Cell size for a Monte Carlo profile: comments on the derivation

The statement. M ions come to rest at independent points of d-dimensional space, each with the normalised density f. The profile is tallied in cubic cells of side h. To leading order for small h, the integrated mean square error of the tally is

A(h) = 1/(M hᵈ) + h² G/12, with G = ∫ |∇f|² dx.

It is least at h* = (6d/(M G))^(1/(d+2)), and its least value scales as M^(−2/(d+2)). The comments below supply the steps.

Comment 1, on "smooth". The premises on f are these: f is twice continuously differentiable, and f, its first derivatives and its second derivatives are square integrable over the whole space. Write

R = ∫ f² dx, K² = ∫ Σᵢⱼ (∂ᵢ∂ⱼf)² dx.

Then R, G and K are finite. Also G > 0, because G = 0 would make f constant, and a constant cannot integrate to 1 over the whole space.

Comment 2, on "the error of the tally". The cells C fill space without overlap, on a grid that does not depend on the ions. Let N_C be the number of ions that stop in C. The estimate assigns one value to every point x of the cell:

f̂(x) = N_C/(M hᵈ) for x in C.

The error to be minimised is

E(h) = ⟨∫ (f̂ − f)² dx⟩,

where ⟨ ⟩ is the mean over all runs of M ions. E has the unit of f, an inverse volume in d dimensions. If the profile is scaled to a concentration Q f for Q implanted ions, E is multiplied by Q². This factor does not depend on h, so the best cell does not depend on Q.

Comment 3, on "noise plus bias". Let p_C = ∫_C f dx be the probability that an ion stops in C. The mean of N_C is M p_C, so the mean of f̂ in the cell is f̄_C = p_C/hᵈ, the cell average of f. Split the error at a point x of C:

f̂ − f = (f̂ − f̄_C) + (f̄_C − f).

The first bracket has mean zero and the second is not random, so the mean of their product vanishes. Hence E = V + B, with

V = Σ_C hᵈ Var(N_C)/(M² h²ᵈ), B = Σ_C ∫_C (f − f̄_C)² dx.

Counts in different cells are correlated, since they add up to M. These correlations do not enter, because the integral of the squared error is a sum of terms that each contain one cell.

Comment 4, on "the noise is 1/(M hᵈ)". Each ion is in C with probability p_C, independently of the others, so N_C is binomial and Var(N_C) = M p_C(1 − p_C). With Σ_C p_C = 1,

V = (1 − Σ_C p_C²)/(M hᵈ).

The Cauchy–Schwarz inequality gives p_C² = (∫_C f dx)² ≤ hᵈ ∫_C f² dx. Summed over the cells, Σ_C p_C² ≤ hᵈ R. Therefore

1/(M hᵈ) − R/M ≤ V ≤ 1/(M hᵈ).

The shape of f enters the noise through a term of at most R/M, whatever the cell size.

Comment 5, on "the factor 1/12". Let u = x − x_C be the position relative to the cell centre. Take first a linear function f̄_C + g·u with a constant vector g. Its squared deviation from the cell average integrates to

∫_C (g·u)² du = Σᵢⱼ gᵢgⱼ ∫_C uᵢuⱼ du.

For i ≠ j the integral vanishes, since uᵢ runs symmetrically about zero. For i = j it is hᵈ⁻¹ ∫ t² dt from −h/2 to h/2, which is hᵈ⁻¹ · h³/12 = hᵈ h²/12. The result is hᵈ |g|² h²/12. The same 1/12 holds in every dimension, because each component of g contributes its own square.

Comment 6, on "f is nearly linear in a cell". This step needs a bound that can be summed over infinitely many cells. The Poincaré inequality on a cube supplies it: if w is continuously differentiable on the closed cube and has average zero there, then

∫_C w² dx ≤ (h/π)² ∫_C |∇w|² dx.

To see this, put the origin at a corner and expand w in the products of cos(π nᵢxᵢ/h), with integers nᵢ ≥ 0. Integration by parts gives the coefficients of ∂ᵢw in the corresponding series with sin(π nᵢxᵢ/h); the boundary terms vanish because the sine is zero on the faces. By Parseval's theorem, each term of ∫ w² is multiplied by π²|n|²/h² in ∫ |∇w|². The zero average removes n = 0, so |n|² ≥ 1 in all remaining terms, and the inequality follows.

Comment 7, on "the remainder". In each cell let g_C be the average of ∇f, and define r by

f − f̄_C = g_C·u + r.

Both f − f̄_C and g_C·u have average zero over the cell, so r has too. Its gradient is ∇f − g_C, and each component of that also has average zero. Apply the inequality of Comment 6 to the components of ∇f − g_C and sum over the cells:

Σ_C ∫_C |∇f − g_C|² dx ≤ (h/π)² K².

Apply it once more, to r:

Σ_C ∫_C r² dx ≤ (h/π)⁴ K².

Now use the triangle inequality for the root of an integrated square. Put G_h = Σ_C hᵈ|g_C|². The first bound gives |√G_h − √G| ≤ hK/π. By Comment 5 the linear parts have the integrated square h²G_h/12, so the second bound gives |√B − h√(G_h/12)| ≤ h²K/π². Together,

|√B − h√(G/12)| ≤ κh², κ = K(1/π² + 1/(π√12)).

Squaring yields

|B − h²G/12| ≤ 2κh³√(G/12) + κ²h⁴.

So B = h²G/12 up to a term of order h³. With Comment 4, E(h) equals A(h) up to a term of at most R/M and a term of order h³.

Comment 8, on "it is least at h*". Differentiate A:

A′(h) = hG/6 − d/(M hᵈ⁺¹) = (hG/6) [1 − 6d/(M G hᵈ⁺²)].

The bracket increases with h and passes through zero where hᵈ⁺² = 6d/(M G). A falls below this point and rises above it, so the point is the one minimum over all h > 0:

h* = (6d/(M G))^(1/(d+2)).

Setting the two terms of A equal is a different condition. It gives hᵈ⁺² = 12/(M G), which agrees with the minimum for d = 2 and for no other d.

Comment 9, on "the least value". At h* the condition A′ = 0 reads 1/(M h*ᵈ) = h*²G/(6d). Noise and squared bias therefore stand in the ratio 2 : d. In three dimensions the noise is 2/5 of the error and the squared bias 3/5. Adding the two terms gives two equivalent forms:

A* = A(h*) = (d+2) h*² G/(12d) = (1 + d/2)/(M h*ᵈ).

Inserting h* into the first form,

A* = ((d+2)/(12d)) G (6d/(M G))^(2/(d+2)),

which scales as M^(−2/(d+2)) at fixed f. To halve A*, M must grow by the factor 2^((d+2)/2). This is 2.83 for a depth profile with d = 1 and 5.66 for a response with d = 3. In both cases h* shrinks by the factor 1/√2, since A* is proportional to h*².

Comment 10, on "a cell of the wrong size". Put h = λh*. The noise term of A scales as λ⁻ᵈ and the bias term as λ². With the shares from Comment 9,

A(λh*)/A* = q(λ) = (2λ⁻ᵈ + dλ²)/(d+2).

For d = 3, halving the best side multiplies the error by 3.35, and doubling it multiplies the error by 2.45. In three dimensions a side too small by a factor 2 costs more than a side too large by the same factor.

Comment 11, on "minimising A instead of E". Two functions that are close in value need not have minima that are close, so this step needs its own argument. Keep f fixed and let M grow; then h* → 0.

First let λ lie in a fixed interval [a, b] with a > 0. By Comments 4 and 7, E(λh*) differs from A(λh*) by at most R/M plus a constant times h*³. Divide by A*. The first part becomes at most R/(M A*) = R h*ᵈ/(1 + d/2), and the second is at most a constant times h*, because A* is proportional to h*². Both tend to zero, so E(λh*)/A* → q(λ) uniformly on the interval.

Next, the minimum of E must not escape from every such interval. Choose h₀ so that κh₀ = ½√(G/12). For h ≤ h₀, Comment 7 gives √B ≥ ½h√(G/12), hence B ≥ ¼ h²G/12. Let E be least, among all h ≤ h₀, at h_M. For large M we have h* ≤ h₀ and E(h_M)/A* ≤ E(h*)/A* ≤ 2. Two bounds follow:

h_M² G/(12 A*) ≤ 8, 1/(M h_M ᵈ A*) ≤ 2 + R/(M A*) ≤ 3.

The first keeps h_M/h* below a fixed number. The second keeps it above a fixed positive number. So h_M/h* stays in a fixed interval, where E/A* converges uniformly to q. By Comment 8, q has its one minimum at λ = 1. Therefore h_M/h* → 1 and E(h_M)/A* → 1. The formula for h* is thus the leading form of the true optimum among cells with h ≤ h₀.

Comment 12, on "G for a Gaussian response". Let f be a product of d centred Gaussians with standard deviations σᵢ. For one factor φ(x) = exp(−x²/(2σ²))/(σ√(2π)),

∫ φ² dx = 1/(2√π σ), ∫ φ′² dx = 1/(4√π σ³).

The second integral is the first multiplied by 1/(2σ²). In ∫ (∂ᵢf)² dx one factor is differentiated and the others are not, so

R = Πᵢ 1/(2√π σᵢ), G = R Σᵢ 1/(2σᵢ²).

A shift of the Gaussian leaves both unchanged. The mean depth of the ions therefore does not enter h*.

Comment 13, on "a number for P in Si". Take a model of the three-dimensional point response of P in Si: all ions enter at one point along one direction, and the density of their resting places is Gaussian. The assumed standard deviations are σ_z = 45 nm along the beam and σ_⊥ = 35 nm in each of the two lateral directions. The Gaussian extends over all space, so the model has no surface. The run has M = 10⁶ ions. The results belong to this model. From Comment 12,

R = 1/(8π^(3/2) σ_z σ_⊥²) = 4.07 × 10⁻⁷ nm⁻³,
G = R [1/(2σ_z²) + 1/σ_⊥²] = 4.33 × 10⁻¹⁰ nm⁻⁵.

With d = 3 the best side and the least error are

h* = (18/(M G))^(1/5) = 8.39 nm,
A* = (5/2)/(M h*³) = 4.23 × 10⁻⁹ nm⁻³.

Relative to the size of the profile itself, the root of the error is √(A*/R) = 10.2 per cent.

The plot below shows A(h) and its two terms for this model, with M = 10⁶ ions, σ_z = 45 nm and σ_⊥ = 35 nm held fixed. The noise falls steeply with h while the squared bias rises, and their sum is least at h*. The two terms are equal at a slightly smaller side, so at h* the squared bias is already the larger one.

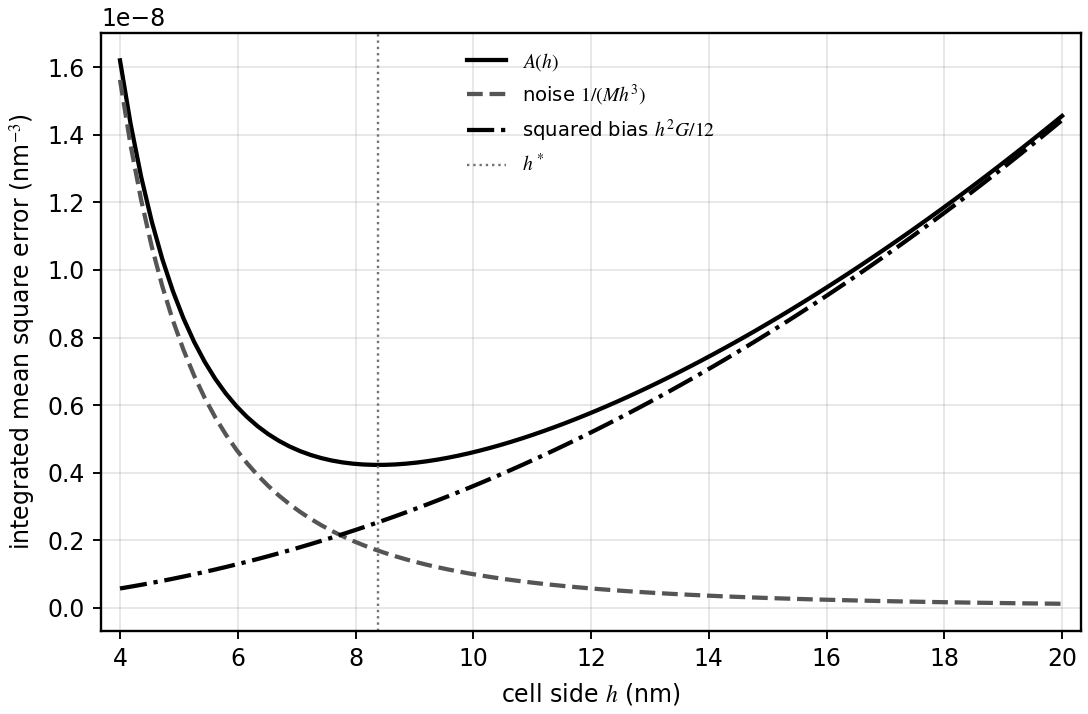

Comment 14, on "checking the number without the expansion". For this model E can be summed directly. In each cell ∫_C (f − f̄_C)² dx = ∫_C f² dx − p_C²/h³, so with P = Σ_C p_C²,

E(h) = (1 − P)/(M h³) + R − P/h³.

Align the cells with the beam and centre one of them on the Gaussian. Each p_C is then a product of three one-dimensional probabilities, and P = S_z S_⊥², where

S = Σₖ ¼ [erf((k+½)h/(σ√2)) − erf((k−½)h/(σ√2))]²

is taken with σ_z or σ_⊥ and k runs over the integers. At h = h* this gives E = 4.22 × 10⁻⁹ nm⁻³, within 1 per cent of A*. Minimising the summed E numerically for sides between 0.7 h* and 1.4 h* gives h = 8.41 nm, within 1 per cent of h*.

The central cell of side h* receives 676 ions on average. By the binomial variance of Comment 4, the relative standard deviation of its count is √((1 − p_C)/(M p_C)) = 3.84 per cent.